# Arrhenius curvature as a difference of energy variances

## Premises and notation

A Cl atom and a CH₄ molecule in a dilute process gas form a reactant pair with reduced mass $\mu$, relative speed $v$ and relative translational energy $E_t=\mu v^2/2$. Translation is classical. The internal levels of the pair have labels $j$, energies $\varepsilon_j\ge0$ and degeneracies $g_j$. The energy of a pair, $E=E_t+\varepsilon_j$, is taken before the collision. The reaction cross section $\sigma_j(E_t)\ge0$ is averaged over the degenerate states of level $j$ and summed over all product states.

Both derivations rest on three premises.

1. The reactants have a canonical distribution at one temperature $T$, and the reaction does not disturb it. We write $\beta=1/(k_BT)$.
2. The level energies, degeneracies and cross sections do not depend on $T$.
3. The rate constant $k$ is finite and greater than zero.

The density of translational states is proportional to $\sqrt{E_t}$, so the distribution of **all pairs** is

$$p_j(E_t)=\frac{g_j\sqrt{E_t}\,e^{-\beta E}}{Q},\qquad Q=\sum_j g_j\int_0^\infty\sqrt{E_t}\,e^{-\beta E}\,dE_t. \tag{1}$$

A pair reacts at a rate proportional to $v\sigma_j$. The rate constant is the mean of this product, and weighting each pair by its share of the rate gives the distribution of **reacting pairs**:

$$k=\sum_j\int_0^\infty v\sigma_j\,p_j\,dE_t,\qquad p_j^*(E_t)=\frac{v\sigma_j\,p_j}{k}. \tag{2}$$

Means and variances over $p$ are written $\langle E\rangle$ and $\mathrm{Var}(E)$, and those over $p^*$ carry a star. Inside a logarithm, a dimensional quantity is divided by a fixed unit. The activation energy $E_a$ and the curvature $\chi$ of the Arrhenius plot are defined by

$$E_a=-\frac{d\ln k}{d\beta},\qquad \chi=\frac{d^2\ln k}{d\beta^2}=-\frac{dE_a}{d\beta}. \tag{3}$$

## The result

The activation energy is a difference of means (Tolman's relation), and the curvature is a difference of variances:

$$E_a=\langle E\rangle^*-\langle E\rangle,\qquad \chi=\mathrm{Var}^*(E)-\mathrm{Var}(E). \tag{4}$$

Since $d\beta/dT=-1/(k_BT^2)$, the second relation is equivalent to

$$\frac{dE_a}{dT}=\frac{\mathrm{Var}^*(E)-\mathrm{Var}(E)}{k_BT^2}. \tag{5}$$

The plot of $\ln k$ against $\beta$ is therefore convex, and $E_a$ rises with temperature, where the reacting pairs have a larger energy variance than all pairs. It is concave where they have a smaller one.

## Route 1: differentiating Laplace transforms

**Step 1. Write the rate constant as a ratio.** Insert (1) into (2) and use $v\sqrt{E_t}=\sqrt{2/\mu}\,E_t$:

$$k=\sqrt{\frac{2}{\mu}}\,\frac{N}{Q},\qquad N=\sum_j g_j\int_0^\infty E_t\,\sigma_j(E_t)\,e^{-\beta E}\,dE_t. \tag{6}$$

By premise 2, both $N$ and $Q$ have the form

$$L(\beta)=\int_0^\infty e^{-\beta E}\,dW(E),$$

where the weight $dW$ is non-negative and independent of $\beta$. The normalised distribution $e^{-\beta E}dW/L$ is the energy distribution of the reacting pairs for $L=N$, and that of all pairs for $L=Q$.

**Step 2. Justify differentiation under the integral.** Assume that $N$ and $Q$ are finite at some $\beta_0$ with $0<\beta_0<\beta$. For $a>0$ and $m>0$, the function $E^me^{-aE}$ has its maximum at $E=m/a$. For every $\beta\ge\beta_0+a$ it follows that

$$E^me^{-\beta E}\le\left(\frac{m}{ea}\right)^m e^{-\beta_0E}.$$

The right side is integrable against $dW$ and does not contain $\beta$. The dominated convergence theorem then allows repeated differentiation under the integral. With primes for derivatives with respect to $\beta$,

$$\frac{L'}{L}=-\langle E\rangle_L,\qquad \frac{L''}{L}=\langle E^2\rangle_L,$$

where the subscript denotes an average over the normalised distribution of $L$.

**Step 3. Differentiate the logarithm.** The quotient rule gives

$$(\ln L)'=-\langle E\rangle_L,\qquad (\ln L)''=\frac{L''}{L}-\left(\frac{L'}{L}\right)^2=\mathrm{Var}_L(E). \tag{7}$$

**Step 4. Subtract.** By (6), $\ln k=\ln N-\ln Q$ plus a constant. Applying (7) to each term yields

$$(\ln k)'=-\langle E\rangle^*+\langle E\rangle,\qquad (\ln k)''=\mathrm{Var}^*(E)-\mathrm{Var}(E).$$

With the definitions (3), these are the two relations (4).

## Route 2: a variational principle

This route expresses $\ln k$ as a maximum over trial distributions and finds how the maximum moves with temperature. Let the pairs occupy a finite set of cells $i$, with energies $E_i$, statistical weights $a_i>0$ and rate coefficients $\kappa_i\ge0$, all independent of $T$. Equations (1) and (2) then read

$$p_i=\frac{a_ie^{-\beta E_i}}{Q},\qquad k=\sum_i\kappa_ip_i,\qquad p_i^*=\frac{\kappa_ip_i}{k},$$

with $Q=\sum_i a_ie^{-\beta E_i}$. On a grid of translational energies, a cell is a level $j$ together with a grid point. Its weight is $g_j\sqrt{E_t}$ times the grid spacing, and its rate coefficient is $v\sigma_j$. Cells with $\kappa_i=0$ are omitted from sums over reacting pairs.

**Step 1. Bound the relative entropy.** Let $r$ be a distribution whose smallest entry $r_{\min}$ is positive. Any distribution $q$ on the same cells can be written $q_i=r_i(1+u_i)$, with $u_i\ge-1$ and $\langle u\rangle_r=0$. With the convention $0\ln0=0$, its relative entropy is

$$D(q\Vert r)=\sum_iq_i\ln\frac{q_i}{r_i}=\langle h(u)\rangle_r,\qquad h(u)=(1+u)\ln(1+u)-u.$$

Here $h(0)=h'(0)=0$ and $h''(u)=1/(1+u)$. Because $1+u_i\le1/r_{\min}$, we have $h''\ge r_{\min}$ between $0$ and $u_i$. Taylor's theorem gives a bound and an expansion:

$$D\ge\tfrac12r_{\min}\langle u^2\rangle_r,\qquad D=\tfrac12\langle u^2\rangle_r+O(u^3). \tag{8}$$

Thus $D$ vanishes at $q=r$ and is positive elsewhere.

**Step 2. Write the rate constant as a maximum.** Since $\kappa_ip_i=kp_i^*$, every distribution $q$ on the reacting cells satisfies

$$\sum_iq_i\ln\frac{\kappa_ip_i}{q_i}=\ln k-D(q\Vert p^*). \tag{9}$$

By Step 1, the maximum of the left side over $q$ is $\ln k$.

**Step 3. Change the temperature.** At inverse temperature $\beta+\delta$ the populations are

$$p_i(\beta+\delta)=p_i(\beta)\,e^{-\delta E_i}\,\frac{Q(\beta)}{Q(\beta+\delta)}.$$

Insert these into the left side of (9), use (9) at $\beta$ for the part that contains $p_i(\beta)$, and maximise over $q$. The outcome is

$$\ln k(\beta+\delta)=\ln k(\beta)+M_{p^*}(\delta)-\ln\frac{Q(\beta+\delta)}{Q(\beta)},$$

where

$$M_r(\delta)=\max_q\left[-D(q\Vert r)-\delta\langle E\rangle_q\right]. \tag{10}$$

The maximum exists because the bracket is continuous on a closed, bounded set. The argument holds for any choice of the $\kappa_i$. Choosing them all equal makes $k$ constant and $p^*=p$, which shows that the logarithm of the ratio of the $Q$ equals $M_p(\delta)$. Hence

$$\ln k(\beta+\delta)-\ln k(\beta)=M_{p^*}(\delta)-M_p(\delta), \tag{11}$$

with $p$ and $p^*$ both taken at $\beta$.

**Step 4. Locate the maximum.** Put $y_i=E_i-\langle E\rangle_r$ and $V_r=\langle y^2\rangle_r$. Since $\langle u\rangle_r=0$, the bracket in (10) is

$$-\delta\langle E\rangle_r-\delta\langle uy\rangle_r-D.$$

Its maximum is at least its value at $u=0$, so the maximising $u$ obeys $D\le-\delta\langle uy\rangle_r$. The bound in (8) and the Cauchy–Schwarz inequality then give

$$\sqrt{\langle u^2\rangle_r}\le\frac{2\lvert\delta\rvert\sqrt{V_r}}{r_{\min}}.$$

Every $u_i$ at the maximum is therefore of order $\delta$, and the expansion in (8) applies with an error of order $\delta^3$.

**Step 5. Complete the square.** For such $u$ the bracket becomes

$$-\delta\langle E\rangle_r+\tfrac12\delta^2V_r-\tfrac12\langle(u+\delta y)^2\rangle_r+O(\delta^3).$$

The squared term vanishes for $u_i=-\delta y_i$. This choice has zero mean and satisfies $u_i\ge-1$ for small $\delta$, so it is allowed, and

$$M_r(\delta)=-\delta\langle E\rangle_r+\tfrac12\delta^2V_r+O(\delta^3). \tag{12}$$

**Step 6. Read off the coefficients.** Inserting (12) into (11) gives

$$\ln\frac{k(\beta+\delta)}{k(\beta)}=-\delta\left[\langle E\rangle^*-\langle E\rangle\right]+\tfrac12\delta^2\left[\mathrm{Var}^*(E)-\mathrm{Var}(E)\right]+O(\delta^3).$$

As a ratio of finite, positive sums of exponentials, $k$ has a smooth logarithm. The coefficients of $\delta$ and $\delta^2/2$ are thus the first and second derivatives of $\ln k$, which proves (4) for the cells.

## Three consequences

### Spectator energy cancels

Suppose that an internal degree of freedom adds its own energy to $E$, that its states combine freely with all other states, and that the cross section does not depend on it. Then the weight $v\sigma_j$ in (2) is independent of it, so $p$ and $p^*$ contain the same independent Boltzmann factor for it. It adds equal amounts to the two means and equal amounts to the two variances, so it drops out of (4).

### A threshold power law

Take one internal level, with zero energy. Let the cross section vanish up to a threshold $E_0\ge0$ and equal

$$\sigma=C\,\frac{(E_t-E_0)^n}{E_t} \tag{13}$$

above it, with $C>0$ and $n>-1$. Then $Q=\tfrac12\sqrt\pi\,\beta^{-3/2}$ for a non-degenerate level, and the substitution $x=E_t-E_0$ in (6) gives

$$k=A\,\beta^{1/2-n}e^{-\beta E_0},\qquad A=\sqrt{\frac{8}{\pi\mu}}\;C\,\Gamma(n+1).$$

Differentiating $\ln k$ yields

$$E_a=E_0+\left(n-\tfrac12\right)k_BT,\qquad \chi=\left(n-\tfrac12\right)(k_BT)^2, \tag{14}$$

so that $dE_a/dT=(n-\tfrac12)k_B$.

The variances give the same answer. Among reacting pairs, $x$ has a density proportional to $x^ne^{-\beta x}$, with mean $(n+1)k_BT$ and variance $(n+1)(k_BT)^2$. Among all pairs, $E_t$ has a density of the same form with exponent $\tfrac12$, hence mean $\tfrac32k_BT$ and variance $\tfrac32(k_BT)^2$. The differences reproduce (14). At $n=\tfrac12$ the reacting distribution is the thermal one shifted by $E_0$, and the Arrhenius plot is straight.

### Two parallel channels

Let $k=k_1+k_2$, and let channel $j$ have activation energy $E_j$ and curvature $\chi_j$. The weights $w_j=k_j/k$ are the fractions of the rate at the given temperature. One differentiation gives $E_a=w_1E_1+w_2E_2$ and $dw_2/d\beta=-w_1w_2(E_2-E_1)$. A second gives

$$\chi=w_1\chi_1+w_2\chi_2+w_1w_2(E_1-E_2)^2. \tag{15}$$

In terms of (4), $p^*$ is a mixture of two channel distributions with weights $w_1$ and $w_2$. Their mean energies differ by $E_1-E_2$, because the same $\langle E\rangle$ is subtracted in both activation energies. The last term of (15) is the variance between these two means. For two Arrhenius channels, $\chi_1=\chi_2=0$, and this term is the whole curvature. It lies between zero and $(E_1-E_2)^2/4$, and reaches the upper value when the channels carry equal rates.

## Model of Cl + CH₄ with an umbrella-excited reactant

The model gives the pair two internal levels. Level 1 is a non-degenerate ground level at zero energy. Level 2 is the umbrella-excited level of CH₄, with energy $\varepsilon$ and degeneracy $g$. All other internal motions are assumed to be spectators.

Both levels react according to (13), with the same $C$ and $n$. The threshold is $E_0\ge\varepsilon$ for level 1 and $E_0-\eta\varepsilon$ for level 2, where $0\le\eta\le1$ is the fraction of the umbrella energy that replaces translational energy. In total energy, the threshold of level 2 therefore lies above that of level 1 by $\Delta=(1-\eta)\varepsilon$.

Summing the two rates, each multiplied by the population of its level, gives

$$k=A\,\beta^{1/2-n}e^{-\beta E_0}\,\frac{1+ge^{-\beta\Delta}}{1+ge^{-\beta\varepsilon}}.$$

The population $P_2$ of the umbrella level and its share $w_2$ of the rate are

$$P_2=\frac{ge^{-\beta\varepsilon}}{1+ge^{-\beta\varepsilon}},\qquad w_2=\frac{ge^{-\beta\Delta}}{1+ge^{-\beta\Delta}},$$

with $P_1=1-P_2$ and $w_1=1-w_2$. A reacting pair has energy $E_0+x$ or $E_0+\Delta+x$, and $x$ has the same distribution in both levels. Among all pairs, $E_t$ is independent of the level. Variances of independent quantities add, so

$$\mathrm{Var}^*(E)=(n+1)(k_BT)^2+w_1w_2\Delta^2,\qquad \mathrm{Var}(E)=\tfrac32(k_BT)^2+P_1P_2\varepsilon^2.$$

Equation (4) now gives $E_a=E_0+(n-\tfrac12)k_BT+w_2\Delta-P_2\varepsilon$ and

$$\chi=\left(n-\tfrac12\right)(k_BT)^2+w_1w_2\Delta^2-P_1P_2\varepsilon^2. \tag{16}$$

We call these the translational, channel and population terms. Equation (16) agrees with (15): each channel rate contains its level's population, so each $\chi_j$ equals the sum of the translational term and the negative population term. For $\eta=0$ the channel and population terms cancel, and the umbrella mode is a spectator. For $\eta=1$ the channel term vanishes, and the umbrella mode lowers the curvature.

The assumed parameters are $E_0$ = 200 meV, $\varepsilon$ = 160 meV, $g$ = 3, $\eta$ = 0.4 and $n$ = 1, which give $\Delta$ = 96 meV. The constants $C$ and $\mu$ drop out of $E_a$ and $\chi$. All numbers below are results of this model. The three terms of (16) and their sum $\chi$ are listed in meV².

| $T$ (K) | $E_a$ (meV) | Translational | Channel | Population | $\chi$ | $k_B^{-1}\,dE_a/dT$ |
|---|---|---|---|---|---|---|
| 200 | 210 | 148.5 | 103.0 | -7.1 | 244.4 | 0.823 |
| 300 | 218 | 334.2 | 585.6 | -155.7 | 764.1 | 1.14 |
| 600 | 237 | 1336.7 | 2002.3 | -2696.2 | 642.7 | 0.240 |

At 300 K the umbrella level holds 0.612 % of the molecules and carries 6.82 % of the rate, and the channel term exceeds the translational term. The channel and population terms cancel at 511 K. At 600 K the population term has the larger magnitude of the two, so the umbrella mode lowers the curvature there.

The scaled curvature $\chi/(k_BT)^2=k_B^{-1}\,dE_a/dT$ is plotted against temperature together with its three terms from (16), for $\varepsilon$ = 160 meV, $g$ = 3, $\eta$ = 0.4 and $n$ = 1. Because $\Delta<\varepsilon$, the channel term sets in first on heating and lifts the sum above the constant translational value $n-\tfrac12$. The negative population term cancels it at the marked temperature of 511 K and then pulls the sum almost to zero, where the Arrhenius plot is nearly straight.

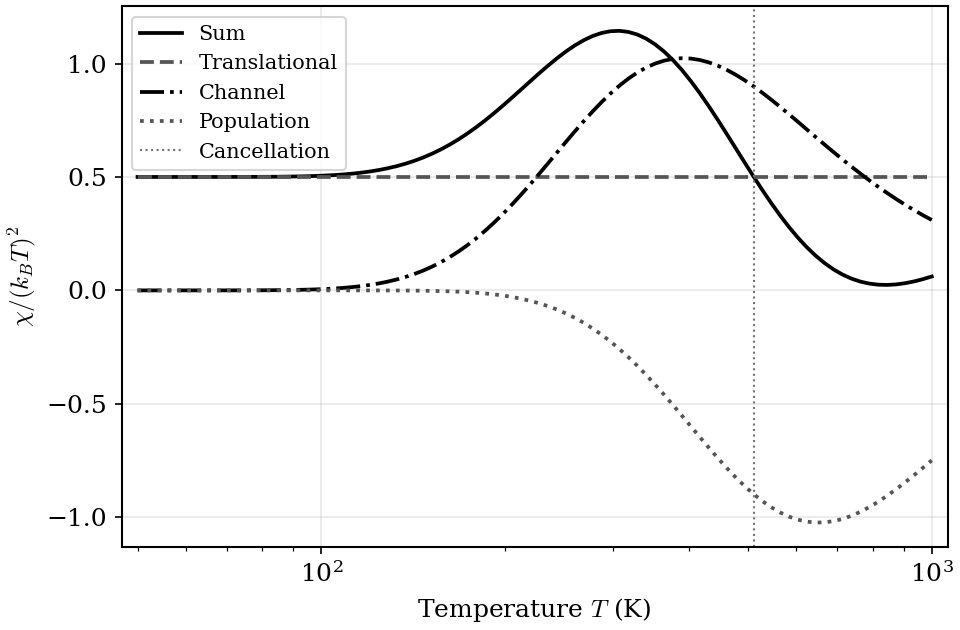

Numerical integration over (1) and (2) at 300 K gives $\mathrm{Var}^*(E)$ = 1922.2 meV² and $\mathrm{Var}(E)$ = 1158.1 meV², a difference of 764.1 meV². A central second difference of $\ln k$, computed from (6) with a relative step of 0.01 in $\beta$, gives 764.1 meV².

## What each route assumes

**Route 1** assumes that $N$ and $Q$ converge at some temperature above the one of interest. It admits a continuous, unbounded energy spectrum and cross sections with steps or integrable singularities. The law (13) and the umbrella model meet this condition at every temperature. A finite set of cells meets it too, with $dW$ a sum of point weights.

**Route 2** assumes a finite set of cells, and its rate coefficients need not come from a cross section. It uses (8) and the Cauchy–Schwarz inequality in place of differentiation under an integral, and its intermediate result (11) holds for a temperature step of any size. The bound in Step 4 contains $1/r_{\min}$, so this proof covers each finite grid, while Route 1 supplies the continuum.

**Both routes use premise 1** when they let one $\beta$ multiply the whole energy. If the populations $P_1$ and $P_2$ of the umbrella model are instead held fixed while the translational temperature varies, each channel follows (14) with its own threshold. Equation (15) then gives

$$\chi=\left(n-\tfrac12\right)(k_BT)^2+w_1w_2\,\eta^2\varepsilon^2,\qquad \frac{w_2}{w_1}=\frac{P_2}{P_1}\,e^{\beta\eta\varepsilon}.$$

The population term is absent, and the gap between the translational thresholds replaces $\Delta$.

**Both routes use premise 2**: Route 1 when it holds $dW$ fixed, and Route 2 when it keeps the same $\kappa_i$ at $\beta$ and $\beta+\delta$. Suppose instead that the $\kappa_i$ of a finite set of cells are positive, twice differentiable functions of $\beta$, and put $s_i=d\ln\kappa_i/d\beta$. Each term of $Qk=\sum_ia_i\kappa_ie^{-\beta E_i}$ then has logarithmic derivative $s_i-E_i$, and two differentiations give

$$\chi=\mathrm{Var}^*(E-s)+\left\langle\frac{ds}{d\beta}\right\rangle^*-\mathrm{Var}(E).$$

For temperature-independent rate coefficients, $s_i=0$, and this reduces to the curvature in (4).